## Energy spectrum of Ne⁺ ions after charge exchange in a Child sheath

**Problem.** A neon process plasma at 2 Pa and 300 K faces a wafer held 2 kV below the sheath edge. The ion current density is 10 A/m², and the ion mass is 20.18 amu. I assume a constant resonant charge-exchange cross section $\sigma$ = 2 × 10⁻¹⁹ m². Find the ion energy spectrum at the wafer, the unscattered fraction, the fraction arriving below 1 keV and the mean ion energy.

**Premises.** I treat a steady, planar, electron-free sheath. Ions enter at rest, and each exchange creates an ion at rest. Charge exchange is the sole collision process, and I keep the collisionless Child potential. Here $e>0$, and $z$ runs from the sheath edge ($z=0$) to the wafer ($z=s$).

**Solution**

*1. Potential.* Let $U(z)$ be the potential drop from the edge, with $U(0)=U'(0)=0$ and $U(s)=V$. Energy conservation and Poisson's equation give

$$U''=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2eU}}.$$

I multiply by $U'$ and integrate:

$$U'=2\left(\frac{J}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}U^{1/4}.$$

A second integration gives $U^{3/4}\propto z$, hence

$$U=V\left(\frac zs\right)^{4/3},\qquad s^2=\frac{4\varepsilon_0V}{9J}\,v_0,\qquad v_0=\sqrt{\frac{2eV}{M}}.$$

With $v_0$ = 1.38 × 10⁵ m/s and $\varepsilon_0$ = 8.85 × 10⁻¹² F/m, I get $s$ = 10.4 mm.

*2. Mean free path.* The gas density is $n=p/(k_BT)$ = 4.83 × 10²⁰ m⁻³. Then $L=1/(n\sigma)$ = 10.4 mm, and $a=s/L$ = 1.01.

*3. Last exchange.* Each exchange replaces one ion by another, so the ion flux is the same at every $z$. Per ion reaching the wafer, $dz/L$ ions are therefore born in $dz$. Each escapes further exchange with probability $e^{-(s-z)/L}$. With $u=z/s$, the distribution of last birthplaces is

$$dP=a\,e^{-a(1-u)}\,du,$$

and a fraction $e^{-a}$ crosses without any exchange.

*4. Spectrum.* An ion born at $u$ arrives with $x=E/(eV)=1-u^{4/3}$. Thus $u=(1-x)^{3/4}$ and $|du/dx|=\tfrac34(1-x)^{-1/4}$, so for $0\le x\le1$

$$\boxed{\frac{dP}{dx}=e^{-a}\delta(x-1)+\frac{3a}{4}(1-x)^{-1/4}e^{-a[1-(1-x)^{3/4}]}}$$

The delta function carries its full weight at the endpoint. At 1 keV, $x$ = 0.500, and the density per unit energy is $(dP/dx)/(eV)$ = 0.299 keV⁻¹.

The plot below shows the continuous part of this density against ion energy at three gas pressures, with $V$, $J$, $T$ and $\sigma$ held fixed. At the lowest pressure the density rises steadily with energy, while at the two higher pressures it first falls and then turns up towards the integrable divergence at $E=eV$. The curves stop just short of this endpoint, and the delta function of the unscattered ions is not drawn.

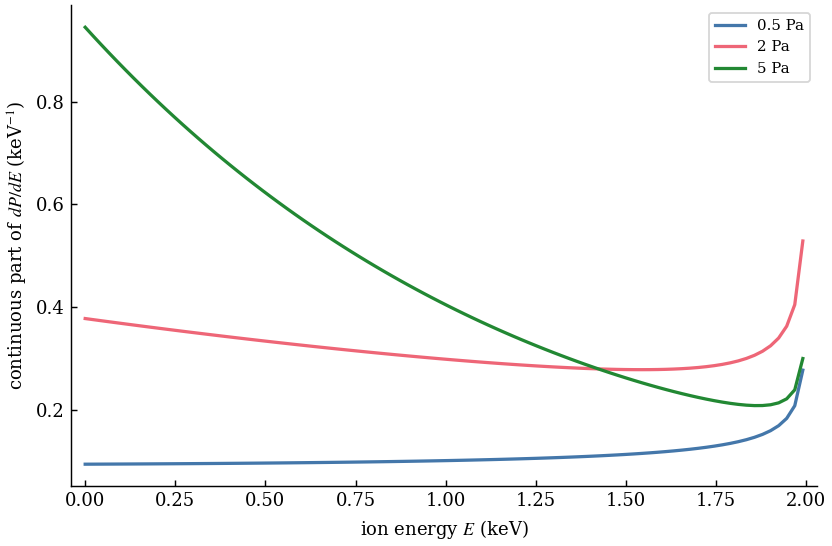

*5. Fractions.* The unscattered fraction is $e^{-a}$ = 0.365. Integrating the continuous part from zero to $x$ gives

$$P(<x)=1-e^{-a[1-(1-x)^{3/4}]},\qquad x<1.$$

Below 1 keV this is 0.335.

*6. Mean energy.* I add the unscattered ions to the average over birthplaces and integrate by parts:

$$\langle x\rangle=e^{-a}+\int_0^1(1-u^{4/3})\,a\,e^{-a(1-u)}du=\frac43\int_0^1u^{1/3}e^{-a(1-u)}du.$$

This equals 0.673, so $\langle E\rangle=eV\langle x\rangle$ = 1.35 keV.

**Answer for the model sheath.** The boxed spectrum holds with $a$ = 1.01: a fraction 0.365 arrives at the full 2 keV, a fraction 0.335 arrives below 1 keV, and the mean ion energy is 1.35 keV.